**Post-buckled elastica of a pinned rod**

**Statement**

An inextensible, initially straight rod of length L and uniform bending stiffness B is held by a frictionless pin at each end and compressed along the line joining the pins. It bends in one plane into a single symmetric arch. If each end has turned through the angle θ0 from the chord, with 0 < θ0 < π, and k = sin(θ0/2), then

(1) P/P_cr = [(2/π)K(k)]², with P_cr = π²B/L²,

(2) y_m = kL/K(k),

(3) c = L[2E(k)/K(k) − 1],

(4) P/P_cr = 1 + θ0²/8 + O(θ0⁴) as θ0 → 0.

Here P is the compressive force, y_m the midspan deflection from the chord, and c the x coordinate of the right pin, measured from the left pin along the line of the load. It is the distance between the pins for θ0 up to 130.71°, and minus that distance beyond.

**Conventions**

The arc length s runs from 0 at the left pin to L at the right pin. The x axis points from the left pin along the line of the load, and y is the deflection. The tangent makes the angle θ(s) with the x axis, counted positive anticlockwise, so that

x′ = cos θ, y′ = sin θ,

where a prime denotes d/ds. The arch lies at y > 0, and θ falls from θ0 at the left pin to −θ0 at the right pin. P is positive when the left pin pushes the rod in the +x direction.

K and E are the complete elliptic integrals with modulus k:

K(k) = ∫₀^{π/2} dφ/√(1 − k² sin²φ),

E(k) = ∫₀^{π/2} √(1 − k² sin²φ) dφ.

The parameter is m = k². The letter E denotes the elliptic integral throughout; the elastic modulus is written Y.

**Values for a channel ribbon at 90° end rotation**

Consider a model system: a released ribbon of a semiconductor channel layer, flat when unloaded, with pinned ends. Its length is 10000 nm, its width w is 200 nm and its thickness h is 20 nm. The effective bending modulus Y = 150 GPa is assumed. For a uniform rectangular section, B = Ywh³/12, which gives P_cr = 1.97 × 10⁻⁹ N.

Each end is turned through 90° from the chord. Then k² = 1/2, and equations (1) to (3) give

- P/P_cr = 1.3932, hence P = 2.75 × 10⁻⁹ N;
- y_m/L = 0.3814, hence y_m = 3814 nm;
- c/L = 0.4569, hence c = 4569 nm.

The curvature has its largest magnitude, 4kK/L, at midspan, as the first derivation shows. With the neutral surface at half thickness, the bending strain at the outer surface there is half the thickness times this curvature, or 0.524 percent. The forces and the energy below depend on the assumed modulus; the length ratios and this strain do not.

The first two terms of (4) give 1.3084 at this rotation, which is below the value from (1).

P/P_cr is plotted against the end rotation θ0, from (1) and from the first two terms of (4); neither curve depends on the dimensions or modulus of the ribbon. The curves merge at small rotation, and the load from (1) rises ever further above the two-term estimate as θ0 grows.

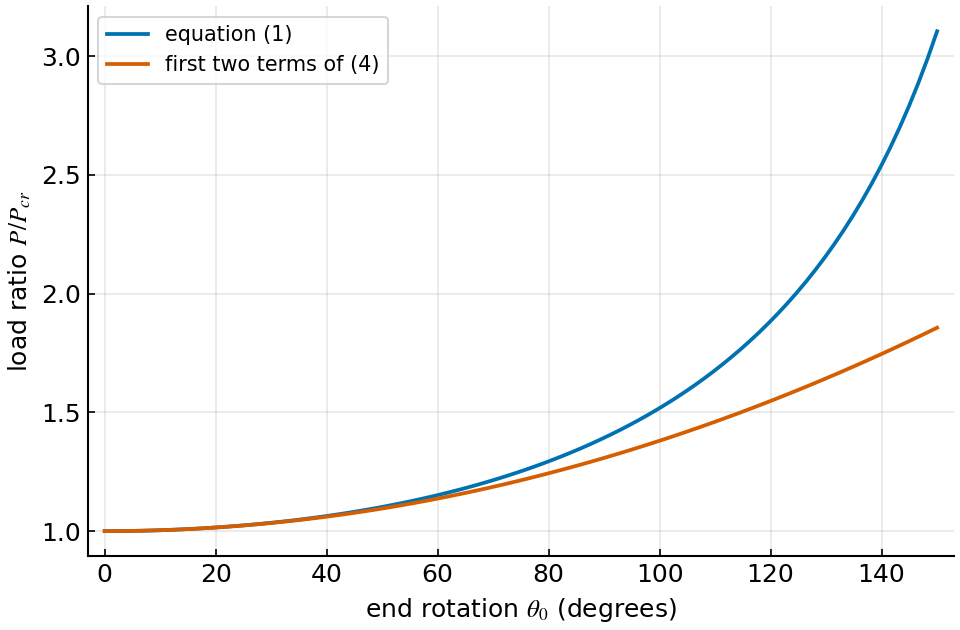

Values at other end rotations:

- θ0 = 30°: P/P_cr = 1.0351, y_m/L = 0.1619, c/L = 0.9324.
- θ0 = 60°: P/P_cr = 1.1517, y_m/L = 0.2966, c/L = 0.7410.
- θ0 = 120°: P/P_cr = 1.8848, y_m/L = 0.4016, c/L = 0.1232.

**First derivation: moment balance and integration along the rod**

*Equation of equilibrium.* The pins transmit no moment. Moment balance of the whole rod about one pin therefore requires the force at the other pin to act along the line joining them. The left pin exerts the force (P, 0) on the rod.

Cut the rod at s and keep the part from 0 to s. The bending moment exerted on the cut face by the removed part is Bθ′. About the cut point, the pin force has the anticlockwise moment Py. Balance gives

Bθ′ + Py = 0.

Differentiation with y′ = sin θ gives

Bθ″ + P sin θ = 0.

At both pins y = 0, so θ′ = 0 there.

*First integral.* Multiply the last equation by θ′ and integrate from the left pin:

½Bθ′² = P(cos θ − cos θ0).

Put λ = √(P/B). Since sin²(θ/2) = (1 − cos θ)/2,

θ′² = 4λ²[k² − sin²(θ/2)].

*Change of variable.* Define φ by

sin(θ/2) = k sin φ,

where φ falls from π/2 at the left pin to −π/2 at the right pin. On the arch y > 0, so θ′ = −Py/B is negative between the pins. The first integral becomes

θ′ = −2λk cos φ.

Differentiating the definition of φ gives

½ cos(θ/2) θ′ = k cos φ φ′.

Because |θ| ≤ θ0 < π, cos(θ/2) is positive and equals √(1 − k² sin²φ). Therefore

φ′ = −λ√(1 − k² sin²φ).

*Load.* Integration over the rod gives

½λL = ½ ∫_{−π/2}^{π/2} dφ/√(1 − k² sin²φ) = K.

Thus P = λ²B = 4K²B/L². Division by π²B/L² gives (1).

*Deflection.* Moment balance gives

y = −Bθ′/P = (2k/λ) cos φ.

By symmetry φ = 0 at midspan, so y_m = 2k/λ. Substituting λ = (2/L)K gives (2). The same point has the largest |θ′|, equal to 2kλ = 4kK/L.

*Chord.* Write Δ = √(1 − k² sin²φ). Then

cos θ = 1 − 2k² sin²φ = 2Δ² − 1.

With ds = −dφ/(λΔ),

c = (1/λ) ∫_{−π/2}^{π/2} (2Δ − 1/Δ) dφ = (2/λ)(2E − K).

Substituting λ = (2/L)K gives (3).

*Shape.* Let F(φ,k) and E(φ,k) be the integrals of 1/Δ and Δ from 0 to φ. Integration from midspan gives the whole curve in parametric form:

x = c/2 − (L/K)[E(φ,k) − ½F(φ,k)],

y = (kL/K) cos φ.

*Threshold.* For small k,

1/Δ = 1 + ½k² sin²φ + O(k⁴).

The integral of sin²φ from 0 to π/2 is π/4. Hence

K = (π/2)[1 + k²/4 + O(k⁴)],

and (1) becomes P/P_cr = 1 + k²/2 + O(k⁴). Since k² = θ0²/4 + O(θ0⁴), this is (4).

**Second derivation: energy with the tangent angle as coordinate**

*Energy and constraints.* On a single arch θ decreases steadily, so it can label the points of the rod. Let q(θ) = −θ′ > 0 be the curvature magnitude at the point where the tangent angle is θ. Then the arc length element has size dθ/q. All integrals over θ below run from −θ0 to θ0. For a symmetric arch q is even, and the two ends lie at equal height.

The bending energy, length and chord are

U = ½B ∫ q dθ, L = ∫ dθ/q, c = ∫ cos θ dθ/q.

No derivative of q appears.

*Stationary curvature.* At given L, c and θ0, make U stationary with multipliers μ for length and ν for chord. The quantity to make stationary is

∫ [½Bq + (μ + ν cos θ)/q] dθ.

The condition holds separately at each θ:

½B − (μ + ν cos θ)/q² = 0,

so that

q = √[2(μ + ν cos θ)/B].

Where μ + ν cos θ > 0, the second derivative of the bracket with respect to q is positive, so this q minimises the bracket. Its least value is √[2B(μ + ν cos θ)]. Define

G(μ, ν, θ0) = ∫ √[2B(μ + ν cos θ)] dθ.

Differentiation under the integral, with q inserted, gives

∂G/∂μ = ∫ dθ/q = L, ∂G/∂ν = ∫ cos θ dθ/q = c.

By construction U = G − μL − νc. Its differential is

dU = (∂G/∂θ0) dθ0 − μ dL − ν dc.

*Load and end condition.* A pin leaves θ0 free, so U must also be stationary in θ0 at fixed L and c. This requires

∂G/∂θ0 = 2√[2B(μ + ν cos θ0)] = 0,

and hence μ = −ν cos θ0. The end curvature vanishes, and the formulas for L and c are taken as the convergent limits of their integrals.

When the pins approach slowly at fixed L, the work P d(L − c) equals dU. Thus P = −∂U/∂c = ν.

*Evaluation of G.* The end condition gives

m = k² = (1 − cos θ0)/2 = (1 + μ/P)/2,

μ + P cos θ = 2P[m − sin²(θ/2)].

With t = sin(θ/2)/k, one has dθ = 2k dt/√(1 − mt²), and

G = 8√(BP) A(m),

A(m) = m ∫₀¹ √[(1 − t²)/(1 − mt²)] dt.

The identity m(1 − t²) = (1 − mt²) − (1 − m) and the algebraic forms

K = ∫₀¹ dt/√[(1 − t²)(1 − mt²)],

E = ∫₀¹ √[(1 − mt²)/(1 − t²)] dt

give

A = E − (1 − m)K.

The standard derivatives are

dE/dm = ½(E − K)/m,

dK/dm = ½[E − (1 − m)K]/[m(1 − m)].

They yield

dA/dm = ½(E − K)/m + K − ½[E − (1 − m)K]/m = K/2.

*Load.* The end condition makes ∂G/∂θ0 zero, so G may be differentiated after θ0 has been eliminated. Since ∂m/∂μ = 1/(2P),

L = ∂G/∂μ = 8√(BP) · (K/2) · 1/(2P) = 2√(B/P) K.

Solving for P gives P = 4K²B/L², which is (1).

*Chord.* At fixed μ, ∂m/∂P = −μ/(2P²), and ½μ/P = m − ½. Therefore

c = ∂G/∂P = 4√(B/P) A − 4√(B/P)(m − ½)K.

Insertion of A leaves

c = 2√(B/P)(2E − K).

Since √(B/P) = ½L/K, this is (3).

*Deflection.* The rise from a pin to midspan is

y_m = ∫₀^{θ0} sin θ dθ/q.

The integrand has an elementary antiderivative because d(cos θ) = −sin θ dθ. With μ + P cos θ0 = 0,

y_m = √[2B(μ + P)]/P.

Here μ + P = 2Pm, so y_m = 2k√(B/P) = kL/K, which is (2).

*Threshold.* Expand A in powers of m:

A = m ∫₀¹ √(1 − t²)[1 + ½mt² + O(m²)] dt.

The integrals of √(1 − t²) and t²√(1 − t²) from 0 to 1 are π/4 and a quarter of π/4. Thus

A = (π/4)[m + m²/8 + O(m³)].

From dA/dm = K/2 follows K = (π/2)[1 + m/4 + O(m²)]. Equation (1) and m = θ0²/4 + O(θ0⁴) then give (4).

**Consequences**

*One arch for each load above threshold.* For 0 < φ < π/2 the integrand of K increases with k. At k = 0 the integral is π/2; as k → 1 it diverges, because the integrand tends to 1/cos φ. Hence (1) assigns one θ0 between 0 and π to each P > P_cr, and none to P ≤ P_cr.

*Closing of the chord.* As k increases, E decreases and K increases, so c/L decreases. It vanishes when 2E = K, at θ0 = 130.71°.

*Bending energy.* At the stationary curvature, both terms in the bracket of the second derivation equal ½Bq. Therefore U = G/2. With √(BP) = ½PL/K,

U = 2PL(E/K − 1 + k²).

*Relations at 90°.* Here k² = 1/2, and the complementary modulus √(1 − k²) equals k. Legendre's relation becomes

2EK − K² = π/2.

Equation (3) then reads c/L = π/(2K²). Combination with (1), (2) and the energy formula gives

Pc = (2/π)P_cr L, πy_m² = cL, U = Pc.

For the model ribbon, the stored energy is U = 1.26 × 10⁻¹⁴ J.

**What each route assumes**

*Shared premises.* The rod is inextensible, unshearable, uniform and straight when unloaded. Its bending is planar and linear elastic, with moment proportional to curvature. Its weight, friction at the pins and contact between parts of the rod are left out. The shape is a single symmetric arch with 0 < θ0 < π. Both routes reduce their integrals to Legendre's forms.

*First route.* It assumes static balance of force and moment, and the moment law Bθ′ at every section. The absence of a pin moment supplies θ′ = 0 at the ends. It needs no energy function and no comparison with neighbouring shapes.

*Second route.* It assumes the bending energy density ½Bθ′², stationarity of the energy under the constraints, and work without loss as the pins approach. A steadily decreasing tangent angle is needed from the start, since θ serves as the coordinate. Zero end curvature follows from the freedom of θ0, and the force follows from the change of energy with chord. It uses no moment balance at a section.